# Oral examination: how much skewness can an implant formula take?

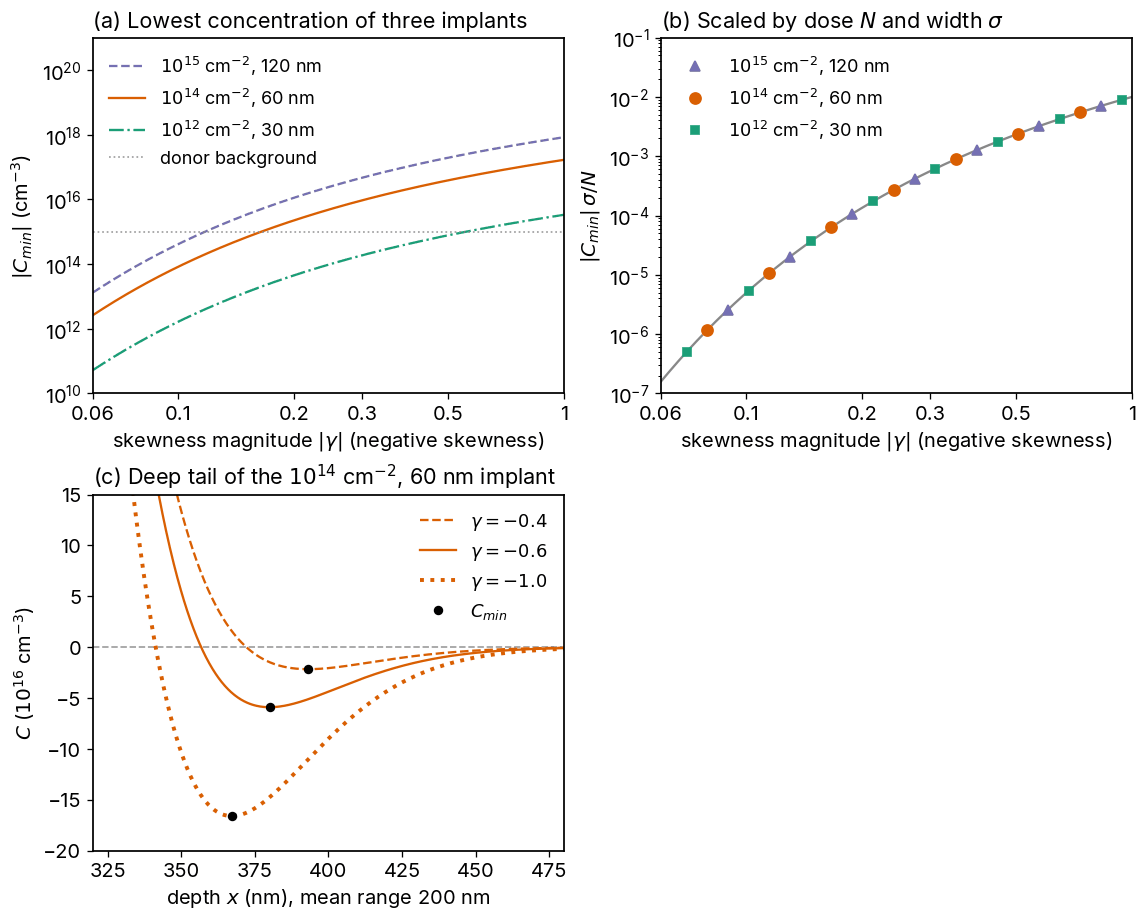

**Examiner:** These curves come from a formula for implanted dopants: a Gaussian in depth, plus a cubic correction that gives it the skewness $\gamma$. Take the dopant to be boron, an acceptor, in a wafer with a uniform donor background. What does panel (c) show?

**Student:** The deep tail. Each curve falls through zero, reaches a lowest value $C_{min}$ at the black dot, and returns towards zero from below. A negative concentration is impossible, so this is a fault of the formula.

**Examiner:** What does it do to a device calculation?

**Student:** With all dopants active, the net donor density is the background minus the boron. Subtracting negative boron adds donors that don't exist.

**Examiner:** Here is a case that isn't drawn: dose $N = 10^{13}$ cm⁻², width $\sigma = 50$ nm, background $10^{15}$ cm⁻³. The false donors may at most double the background. What skewness can you allow?

**Student:** I'd use panel (b). The three implants fall on one curve there, because $C_{min}$ is $N/\sigma$ times a function of $\gamma$ alone. My implant must lie on it too. The false donors may reach $10^{15}$ cm⁻³, so the limit on the vertical axis is

$$\frac{|C_{min}|\,\sigma}{N} = \frac{10^{15}\times 5\times10^{-6}}{10^{13}} = 5\times10^{-4}.$$

The curve reaches that height just before $|\gamma| = 0.3$.

**Examiner:** Now I need the donor density behind the implant more accurately. The false donors may add only a tenth of the background.

**Student:** That's ten times stricter. The correction is proportional to $\gamma$, so the skewness must be ten times smaller, about 0.03.

**Examiner:** Find your new limit on the vertical axis of panel (b), and go across to the curve.

**Student:** The limit is $5\times10^{-5}$. I meet the curve just to the left of the third orange circle. That is still about half of my first skewness, and nowhere near a tenth. My 0.03 isn't even on the axis.

**Examiner:** So what did your proportionality leave out? Follow the black dots in panel (c).

**Student:** They move deeper as the skewness gets weaker. The correction is proportional to $\gamma$ at a fixed depth, but the lowest point doesn't stay at a fixed depth. The concentration turns negative only where the cubic term outweighs the Gaussian it corrects. With a smaller $\gamma$, that happens farther out, where the Gaussian factor multiplying everything is much smaller.

**Examiner:** Where in panel (b) does this help you most?

**Student:** At the left, where the curve is steepest. There a small reduction in skewness removes a large part of the false donors. Towards $|\gamma| = 1$ the same relative reduction gains much less.

**Examiner:** Does the fault vanish if you go far enough left?

**Student:** No. Any negative skewness, however slight, leaves a negative deep tail. I can only make it small compared with a background I have named.

**Examiner:** Suppose a simulation of your implant gives $\gamma = -0.25$. Do you use the formula?

**Student:** At 0.25 the curve stands at about $3\times10^{-4}$. Multiplied by $N/\sigma = 2\times10^{18}$ cm⁻³, that makes $6\times10^{14}$ cm⁻³ of false donors, or 60% of the background. It passes your first requirement and fails the second.

**Examiner:** Then enter a smaller $|\gamma|$ and pass both.

**Student:** That would describe a different implant. The skewness belongs to the profile I want to represent, so the limit tells me when to change the formula. For the second requirement I'd take a profile that is positive everywhere, such as two half-Gaussians of different widths joined at the peak.

**Examiner:** And if the simulation had given $-0.1$?

**Student:** Then the false donors would be acceptable for both purposes. I'd still have to check the tail itself: in a crystalline wafer, some ions travel along open channels and come to rest much deeper, and this formula doesn't include them.